# Silica activity and steam volatility over HfO₂ + HfSiO₄

## What I want to show

Silica in a gate dielectric stack can leave in steam as gaseous silicon hydroxides. I compare two solids at the same temperature $T$ and the same steam pressure $p_w$: pure SiO₂, and a region of the stack in which HfO₂ and HfSiO₄ coexist without free silica. The two hafnium phases are linked by

$$\mathrm{HfO_2 + SiO_2 = HfSiO_4},\qquad \Delta G = G_{AS}-G_A-G_S<0 .$$

Here $A$ is HfO₂, $S$ is SiO₂ and $AS$ is HfSiO₄. Each $G$ is the molar Gibbs energy of the pure solid at $T$ and at the standard pressure $P^\circ=1$ bar, and $\Delta G$ is per mole of reaction as written. The claim is

$$\boxed{a=\exp\!\left(\frac{\Delta G}{RT}\right)<1,\qquad \frac{p_j^{\,\text{stack}}}{p_j^{\,\text{silica}}}=a^{m_j}}$$

where $a$ is the activity of SiO₂ relative to pure silica and $m_j$ is the number of silicon atoms in gas molecule $j$. For a monomer, $m_j=1$, so its pressure is multiplied by $a$ itself. I call $1/a$ the protection factor.

The silica in $\Delta G$, in the definition of $a$ and in the comparison vessel must be one and the same form, for instance amorphous SiO₂ in all three places.

I write each gas molecule as $m_j$ units of SiO₂ plus $b_j$ units of water:

$$m_j\,\mathrm{SiO_2(s)}+b_j\,\mathrm{H_2O(g)}=j\mathrm{(g)} .$$

| molecule | $m_j$ | $b_j$ |
|---|---:|---:|
| Si(OH)₄ | 1 | 2 |
| SiO(OH)₂ | 1 | 1 |
| Si₂O(OH)₆ | 2 | 3 |

These reactions exchange no O₂, so an oxygen pressure does not enter.

## Route 1: chemical potentials

**Step 1: the potential of silica in the stack.** I take a closed piece of stack with $n_{Hf}$ moles of hafnium and $n_S$ moles of silica component, with $0<n_S<n_{Hf}$. All the silica is bound in the silicate, so there are $n_S$ moles of HfSiO₄ and $n_{Hf}-n_S$ moles of HfO₂. The Gibbs energy is

$$G(n_S)=n_S\,G_{AS}+(n_{Hf}-n_S)\,G_A .$$

Adding $dn_S$ moles of silica at constant $n_{Hf}$ turns that much HfO₂ into HfSiO₄. The chemical potential of the silica component is therefore

$$\mu_S=\left(\frac{\partial G}{\partial n_S}\right)_{n_{Hf}}=G_{AS}-G_A .$$

It does not depend on $n_S$: the two phases buffer the silica potential as long as both are present.

**Step 2: the activity.** The activity relative to pure silica is defined by $\mu_S=G_S+RT\ln a$. Inserting step 1 gives

$$RT\ln a=G_{AS}-G_A-G_S=\Delta G ,$$

which is the first half of the claim. The sign is easy to check: a more negative $\Delta G$ binds the silica more strongly and lowers $a$.

**Step 3: the gas.** At equilibrium the potential of molecule $j$ equals the sum of the potentials of its parts,

$$\mu_j=m_j\mu_S+b_j\mu_w .$$

For ideal gases $\mu_j=G_j+RT\ln(p_j/P^\circ)$ and $\mu_w=G_w+RT\ln(p_w/P^\circ)$, where $G_j$ and $G_w$ are standard molar Gibbs energies. With

$$K_j=\exp\!\left(-\frac{G_j-m_jG_S-b_jG_w}{RT}\right)$$

I obtain

$$\frac{p_j}{P^\circ}=K_j\,a^{m_j}\left(\frac{p_w}{P^\circ}\right)^{b_j}.$$

**Step 4: the comparison.** Over pure silica $a=1$. The constant $K_j$ and the steam pressure are the same in both vessels, so they cancel in the ratio:

$$\frac{p_j^{\,\text{stack}}}{p_j^{\,\text{silica}}}=a^{m_j}=\exp\!\left(\frac{m_j\Delta G}{RT}\right).$$

The water number $b_j$ has dropped out. This is why Si(OH)₄ and SiO(OH)₂ share one factor although they respond differently to steam pressure.

## Route 2: counting molecules in the gas

Now I use neither the mass-action law nor a chemical potential of silica. I ask how probable it is to find $N$ silicon-bearing molecules in the gas, and take the mean.

**Step 1: the vessel.** The gas occupies a fixed volume $V$. The solids sit in a compartment of their own, under a gas-permeable piston that holds them at $P^\circ$. Silicon and hafnium cannot leave the vessel. Water can be exchanged with a reservoir whose chemical potential per molecule is $\tilde\mu_w$. I begin with one kind of gas molecule, containing $m$ silicon atoms and made with $b$ water molecules.

**Step 2: the statistical weight.** Let $q$ be the partition function of one such molecule in $V$, with energies counted from the same zero as those of the solids and the water. Four factors make up the weight of a state with $N$ molecules:

- $q^N/N!$ for $N$ independent, indistinguishable molecules in a dilute gas;
- $\exp(bN\tilde\mu_w/k_BT)$ for the water units drawn from the reservoir;
- $\exp(-G_{\text{sol}}(N)/k_BT)$ for the solids at constant pressure;
- a factor for the remaining steam and carrier gas, which does not depend on $N$ and cancels on normalisation.

With lower-case $g$ for Gibbs energies per formula unit, and with $s$ silicon atoms in the vessel and $h>s$ hafnium atoms, the stack has

$$G_{\text{sol}}(N)=(s-mN)\,g_{AS}+(h-s+mN)\,g_A .$$

Each molecule in the gas has turned $m$ units of HfSiO₄ back into HfO₂. In the vessel with pure silica,

$$G_{\text{sol}}(N)=(s-mN)\,g_S .$$

Both expressions are linear in $N$. The probability is therefore $P_N\propto z^N/N!$ in both vessels, with

$$z_{\text{stack}}=q\,e^{b\tilde\mu_w/k_BT}\,e^{m(g_{AS}-g_A)/k_BT},\qquad
z_{\text{silica}}=q\,e^{b\tilde\mu_w/k_BT}\,e^{m g_S/k_BT}.$$

**Step 3: the mean number.** Let $M$ be the largest number of molecules that the silicon supply allows. Since $N/N!=1/(N-1)!$ for $N\ge1$,

$$\langle N\rangle=\frac{\sum_{N=0}^{M}N z^N/N!}{\sum_{N=0}^{M}z^N/N!}
=z\,\frac{\sum_{N=0}^{M-1}z^N/N!}{\sum_{N=0}^{M}z^N/N!}=z\,(1-P_M).$$

$P_M$ is the probability that the gas has used up the supply. At fixed $z$ it tends to zero as $M$ grows, because $z^M/M!\to0$ while the denominator stays at least 1. With a large supply of solid, $\langle N\rangle=z$.

**Step 4: the comparison.** The pressure is $p=\langle N\rangle k_BT/V$. At equal $T$, $V$ and water potential, $q$ and the water factor cancel:

$$\frac{p^{\,\text{stack}}}{p^{\,\text{silica}}}=\frac{z_{\text{stack}}}{z_{\text{silica}}}
=\exp\!\left(\frac{m(g_{AS}-g_A-g_S)}{k_BT}\right)=\exp\!\left(\frac{m\,\Delta G}{RT}\right).$$

The last equality multiplies numerator and denominator of the exponent by Avogadro's number.

**Step 5: the activity.** Here I use the definition of activity as a ratio of fugacities: the fugacity of SiO₂ molecules over the stack divided by that over pure silica. In an ideal gas, fugacity equals partial pressure. A gaseous SiO₂ molecule has $m=1$ and $b=0$, so step 4 gives $a=\exp(\Delta G/RT)$ directly. The pressure ratio of any other molecule is then $a^m$, as in route 1.

**Step 6: several species at once.** If the gas holds $N_j$ molecules of each kind $j$, the solids lose $\sum_j m_jN_j$ units of silica. Their Gibbs energy is linear in this sum, so the weight factorises into $\prod_j z_j^{N_j}/N_j!$ when the supply is large. Each species keeps its own mean $z_j$, and the presence of dimers does not alter the monomer ratio.

## What each route assumes

**Common to both.**

- HfO₂, HfSiO₄ and the reference silica are pure phases of fixed composition. Mutual solubility or dissolved hydroxyl would change the Gibbs energies that I insert.
- Interface energy and strain energy are left out. If they add an amount $\delta$ per mole to $\Delta G$, the activity becomes $a\exp(\delta/RT)$.
- The solids are at $P^\circ$, and the gases are ideal.
- Both vessels have the same temperature and steam pressure, and gas and solids are in equilibrium.
- HfO₂ and HfSiO₄ are both present, and free silica is absent.

**Route 1** assumes that the solids have reached their minimum Gibbs energy, so that a derivative with respect to the amount of silica defines $\mu_S$. It treats amounts as continuous. It needs the equilibrium condition for each gas reaction, but no molecular model of the gas.

**Route 2** assumes independent molecules obeying the dilute-gas count $q^N/N!$, and a gas without hafnium-bearing molecules. It needs a supply of solid large enough that $P_M$ can be set to zero. It needs no equilibrium constant, and it gives the distribution of $N$ as well as the mean.

## Numbers for a model stack

I take $T$ = 1200 K and $p_w/P^\circ$ = 0.1, with nitrogen making up the rest of the 1 bar. For the silicate reaction I assume a constant enthalpy $\Delta H$ = −25 kJ/mol and a constant entropy $\Delta S$ = −10 J/(mol K). The numbers below belong to this model.

The reaction energy is $\Delta G=\Delta H-T\Delta S$ = −13 kJ/mol. This gives $a$ = 0.272 and a protection factor $1/a$ = 3.68.

For the gas reactions from silica and steam I assume standard Gibbs energies at this temperature of 135 kJ/mol for Si(OH)₄, 220 kJ/mol for SiO(OH)₂ and 260 kJ/mol for Si₂O(OH)₆. The equilibrium pressures, divided by $P^\circ$, are then:

| molecule | over silica | over HfO₂ + HfSiO₄ | ratio |
|---|---:|---:|---:|
| Si(OH)₄ | 1.33 × 10⁻⁸ | 3.61 × 10⁻⁹ | 0.272 |
| SiO(OH)₂ | 2.65 × 10⁻¹¹ | 7.21 × 10⁻¹² | 0.272 |
| Si₂O(OH)₆ | 4.82 × 10⁻¹⁵ | 3.56 × 10⁻¹⁶ | 0.0738 |

The two monomers have the same ratio, and the dimer has its square. The assumed gas energies set the pressures but leave the ratios untouched.

**Temperature.** With constant $\Delta H$ and $\Delta S$,

$$\ln a=\frac{\Delta H}{RT}-\frac{\Delta S}{R},\qquad \frac{d\ln a}{d(1/T)}=\frac{\Delta H}{R}.$$

Since $\Delta H<0$, cooling lowers $a$. At 1000 K the model gives $a$ = 0.165, so the relative protection is stronger there. For a monomer, the enthalpy of volatilisation per mole is larger over the stack than over silica by $-\Delta H$, because the silicate must first be taken apart.

Temperature is the horizontal axis of the plot, which shows the pressure ratio $p_j^{\,\text{stack}}/p_j^{\,\text{silica}}$ for the monomers and the dimer, with $\Delta H$ = −25 kJ/mol and $\Delta S$ = −10 J/(mol K) held fixed. Both ratios fall on cooling, and the dimer's lies below that of the monomers throughout.

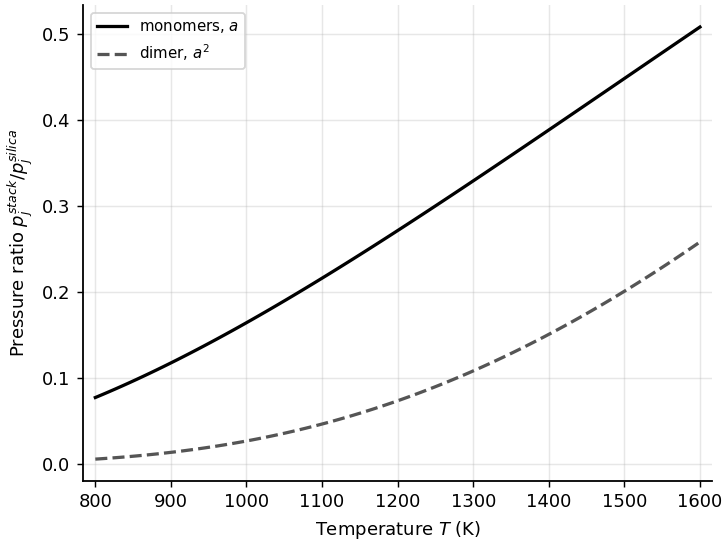

**Sensitivity.** An error $\delta$ in $\Delta G$ multiplies $a$ by $\exp(\delta/RT)$. For $\delta$ = 5 kJ/mol at 1200 K this multiplier is 1.65.

## Which part of the stack is protected

Suppose an HfO₂ layer of thickness $t_A$ reacts fully with a silica layer of thickness $t_S$. With molar volumes $V_A$ and $V_S$, the amounts per area are $t_A/V_A$ and $t_S/V_S$. Three cases follow from the one-to-one reaction:

1. $t_S/V_S<t_A/V_A$: HfO₂ is left over beside HfSiO₄, and $a=\exp(\Delta G/RT)$.
2. $t_S/V_S>t_A/V_A$: silica is left over beside HfSiO₄. Pure silica fixes $a=1$, and the equilibrium pressures are those over silica.
3. $t_S/V_S=t_A/V_A$: HfSiO₄ is alone, and its activity is not fixed by a second solid.

In the third case I can still bound $a$. The silicate does not decompose into HfO₂ if $G_A+\mu_S\ge G_{AS}$, and it does not precipitate silica if $\mu_S\le G_S$. Together these conditions give

$$\exp\!\left(\frac{\Delta G}{RT}\right)\le a\le1 .$$

The full protection factor thus belongs to the HfO₂-rich side. Steam that removes silica from that side converts HfSiO₄ into HfO₂, and the activity stays at its lower bound until the silicate is used up.

To pass from pressures to a loss rate, I add one premise: the surface is at equilibrium with the adjacent gas, and transport carries molecule $j$ away into silicon-free gas with the flux $J_j=k_jp_j/(RT)$. If the transfer coefficient $k_j$ is the same over both solids, then

$$\frac{J_j^{\,\text{stack}}}{J_j^{\,\text{silica}}}=a^{m_j}.$$

Under this premise the silicon loss carried by monomers falls by the same factor as their pressures.